\section{The Back Contact and the Diffusion Tail}

Light absorbed beyond the depletion edge of a photodiode creates minority carriers that must diffuse back to the junction. The usual expression for their current treats the neutral region as infinitely deep. This section finds where that assumption enters, derives the first correction for a layer of finite thickness, and evaluates it for a germanium diode model at 1600 nm.

\subsection{The half-space response}

Let $x$ be the depth measured from the depletion edge into a p-type neutral region, and let $W$ be the depth of that edge below the illuminated surface. The premises are one-dimensional diffusion without an electric field, low injection, and a constant electron diffusion coefficient $D$ and lifetime $\tau$. Each absorbed photon creates one electron--hole pair, and the junction removes every electron that reaches $x=0$. The transit time through the depletion layer is neglected.

The photon flux entering the semiconductor has a modulated part $\Phi e^{j\omega t}$. The excess electron density follows as $n(x)e^{j\omega t}$ with
\begin{equation}
D\left(n''-\kappa^2 n\right)=-\alpha\Phi e^{-\alpha W}e^{-\alpha x},
\qquad
\kappa=\frac{\sqrt{1+j\omega\tau}}{L},\qquad L=\sqrt{D\tau},
\label{eq:diff}
\end{equation}
where $\alpha$ is the absorption coefficient and the root with positive real part is taken. The collected current density, counted positive, is $J=qDn'(0)$.

It is convenient to introduce a collection function $f(x)$ that obeys $f''=\kappa^2 f$ with $f(0)=1$ and vanishes at the far end of the region. Multiply Eq.~\eqref{eq:diff} by $f$, integrate over the region, and integrate by parts twice. Since $n$ vanishes at both ends, the boundary terms reduce to $-Dn'(0)$, and
\begin{equation}
H(\omega)\equiv\frac{J}{q\Phi e^{-\alpha W}}
=\alpha\int e^{-\alpha x}f(x)\,dx .
\label{eq:collect}
\end{equation}
For an infinitely deep region, $f=e^{-\kappa x}$ and the integral extends to infinity:
\begin{equation}
H_\infty=\frac{\alpha}{\alpha+\kappa}
=\frac{\alpha L}{\alpha L+\sqrt{1+j\omega\tau}} .
\label{eq:half}
\end{equation}
With $b=\alpha\sqrt D$, the inverse Laplace transform gives the impulse response
\begin{equation}
h_\infty(t)=b\,e^{-t/\tau}\left[\frac{1}{\sqrt{\pi t}}
-b\,e^{b^2t}\,\mathrm{erfc}\!\left(b\sqrt t\right)\right].
\label{eq:himp}
\end{equation}
The bracket falls as $t^{-1/2}$ for $b^2t\ll1$ and as $1/(2\sqrt\pi\,b^2t^{3/2})$ for $b^2t\gg1$. The factor $e^{-t/\tau}$ multiplies both forms.

\subsection{Where the infinite depth enters}

The assumption acts twice in Eq.~\eqref{eq:collect}. First, it sets the upper limit of the integral, so that light is absorbed at every depth. Second, it removes the growing solution $e^{+\kappa x}$ from $f$, so that no electron is lost at a back surface.

Now let the neutral region end at $x=d$ in an ohmic contact that holds $n(d)=0$ and reflects no light. Then $f$ must vanish at $d$:
\begin{equation}
f(x)=\frac{\sinh\kappa(d-x)}{\sinh\kappa d}
=e^{-\kappa x}-\frac{2E^2}{1-E^2}\sinh\kappa x,
\qquad E=e^{-\kappa d}.
\label{eq:fd}
\end{equation}
The second term is the effect of the contact on electrons generated inside the layer. The light that would have been absorbed beyond $d$ contributes
\begin{equation}
\alpha\int_d^\infty e^{-(\alpha+\kappa)x}dx=H_\infty AE,
\qquad A=e^{-\alpha d},
\label{eq:missing}
\end{equation}
to the half-space response, and this contribution must also be subtracted.

\subsection{The first correction}

Inserting Eq.~\eqref{eq:fd} into Eq.~\eqref{eq:collect}, with the upper limit $d$, gives
\begin{equation}
H_d=H_\infty+\delta H,\qquad
\delta H=-\frac{2\alpha\kappa}{\alpha^2-\kappa^2}\,
\frac{E(E-A)}{1-E^2}.
\label{eq:full}
\end{equation}
Because $|E|<1$, the last denominator can be expanded as $1+E^2+E^4+\dots$. Its leading term yields the first correction, which is most useful as a fraction of the half-space response:
\begin{equation}
\boxed{\;
\frac{\delta H_1}{H_\infty}
=-\frac{2\kappa}{\alpha-\kappa}\,
e^{-\kappa d}\left(e^{-\kappa d}-e^{-\alpha d}\right)\;}
\label{eq:first}
\end{equation}
The point $\alpha=\kappa$ is not singular, since the difference of exponentials vanishes there too. At zero frequency with $\alpha L=1$, the limit is $-2(d/L)e^{-2d/L}$.

Equations \eqref{eq:full} and \eqref{eq:first} also fix the error of stopping at first order:
\begin{equation}
\frac{\delta H-\delta H_1}{\delta H}=E^2 .
\label{eq:error}
\end{equation}
The real part of $\sqrt{1+j\omega\tau}$ is $\sqrt{(1+\sqrt{1+\omega^2\tau^2})/2}$, which is at least 1. The magnitude of the error is therefore at most $e^{-2d/L}$, and it decreases as the frequency rises.

\subsection{Germanium at 1600 nm}

The photon energy is 0.775 eV. Compiled values for germanium are 0.66 eV for the fundamental gap at 300 K (Wing 2021) and 0.8 eV for the direct gap at room temperature (Waroquiers 2013). The photon energy thus exceeds the fundamental gap but falls short of the direct gap.

The remaining parameters are assumed and define a model diode: $\alpha=$ 100 cm$^{-1}$, $D=$ 50 cm$^2$/s, $\tau=$ 10 $\mu$s and $d=$ 300 $\mu$m. They give an absorption length $1/\alpha$ of 100 $\mu$m and a diffusion length of 224 $\mu$m, so that $\alpha L=$ 2.24 and $d/L=$ 1.34. The depletion width is not needed, because the factor $e^{-\alpha W}$ cancels in the relative correction.

At zero frequency the half-space response is 0.691. Equation~\eqref{eq:first} lowers it by 8.95 \%, while the full expression, Eq.~\eqref{eq:full}, lowers it by 9.61 \%. By Eq.~\eqref{eq:error}, the first correction misses 6.83 \% of the total correction. The missing generation of Eq.~\eqref{eq:missing} accounts for a loss of 1.30 \% of $H_\infty$. The larger part of the loss is therefore due to electrons generated inside the layer that the contact removes.

The following table gives the response at modulation frequency $\nu=\omega/2\pi$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\nu$ (kHz) & $|H_\infty|$ & $|H_d|$ & $|\delta H_1/H_\infty|$ (\%) & $|\delta H/H_\infty|$ (\%)\\
\hline
0 & 0.691 & 0.625 & 8.95 & 9.61\\
30 & 0.627 & 0.608 & 7.27 & 7.16\\
100 & 0.501 & 0.512 & 2.60 & 2.60\\
300 & 0.363 & 0.363 & 0.244 & 0.244\\
\hline
\end{tabular}
\end{center}

The correction shrinks along the table because the diffusion wave is damped more strongly across the layer as the frequency rises, so that $|E|$ falls. This changes the bandwidth as well as the level. Define the 3 dB frequency by $|H|=H(0)/\sqrt2$. Solving this condition numerically gives 110 kHz for the half-space and 165 kHz for the finite layer, an increase of 50.0 \%. The finite thickness lowers the zero-frequency reference but raises the magnitude of the response at 100 kHz. Both changes move the point where the response has fallen by $\sqrt2$ upward.

\subsection{What happens to the tail}

A short light pulse that delivers one photon per unit area to the depletion edge leaves the initial density $\alpha e^{-\alpha x}$. In the finite layer this density can be expanded in the functions $\sin(m\pi x/d)$, which vanish at both ends. Each term decays at the rate $1/\tau+m^2\pi^2D/d^2$, and the flux at $x=0$ is
\begin{equation}
h_d(t)=\frac{2\alpha D}{d}\,e^{-t/\tau}
\sum_{m=1}^{\infty}
\frac{m^2\pi^2\left[1-(-1)^m e^{-\alpha d}\right]}{\alpha^2d^2+m^2\pi^2}\,
e^{-m^2\pi^2Dt/d^2}.
\label{eq:modes}
\end{equation}
For $t\gg d^2/(\pi^2D)$ the term $m=1$ dominates. The layer then adds an exponential cutoff of its own, and the power law is lost even if recombination is slow.

A $t^{-3/2}$ section requires times late enough that $b^2t\gg1$, yet early enough that $t\ll d^2/(\pi^2D)$. The ratio of the two limiting times is
\begin{equation}
\frac{d^2/(\pi^2D)}{1/b^2}=\left(\frac{\alpha d}{\pi}\right)^2 ,
\label{eq:window}
\end{equation}
so the section can develop if $\alpha d\gg\pi$ and, to precede recombination, $\alpha L\gg1$.

In the model diode, $1/b^2$ is 2.00 $\mu$s and $d^2/(\pi^2D)$ is 1.82 $\mu$s. Their ratio is 0.912, which leaves no interval for the $t^{-3/2}$ law. The ratio $h_d/h_\infty$, from Eqs.~\eqref{eq:modes} and \eqref{eq:himp}, is 0.996 at 1 $\mu$s, 0.816 at 3 $\mu$s and 0.0761 at 10 $\mu$s.

When does the back contact become visible in the impulse response? The plot shows $h_\infty(t)$ and $h_d(t)$ for the model diode, with $\alpha=$ 100 cm$^{-1}$, $D=$ 50 cm$^2$/s, $\tau=$ 10 $\mu$s and $d=$ 300 $\mu$m held fixed. The curves nearly coincide up to about 1 $\mu$s; they separate around $d^2/(\pi^2D)$, and from there the response of the finite layer falls ever further below that of the half-space.

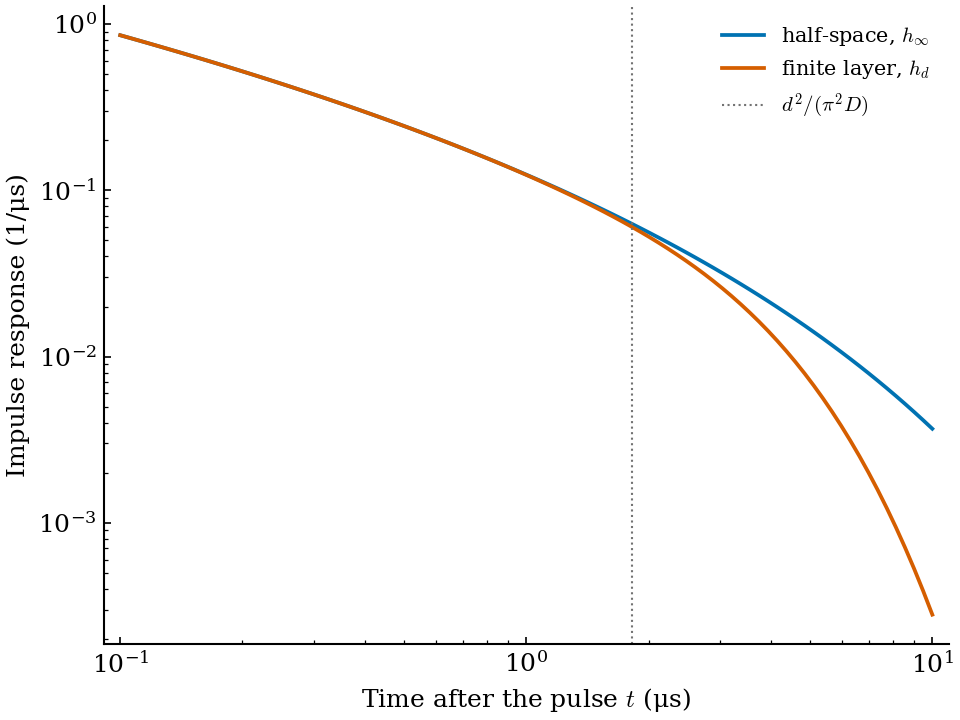

The same finite thickness that lowers the steady diffusion current by 9.61 \% thus lowers the impulse response at 10 $\mu$s by 92.4 \%. The two figures are compatible because the steady response is the time integral of the impulse response, to which the late tail contributes a small share. For this model, the half-space formula overestimates the steady diffusion current modestly and the late tail severely.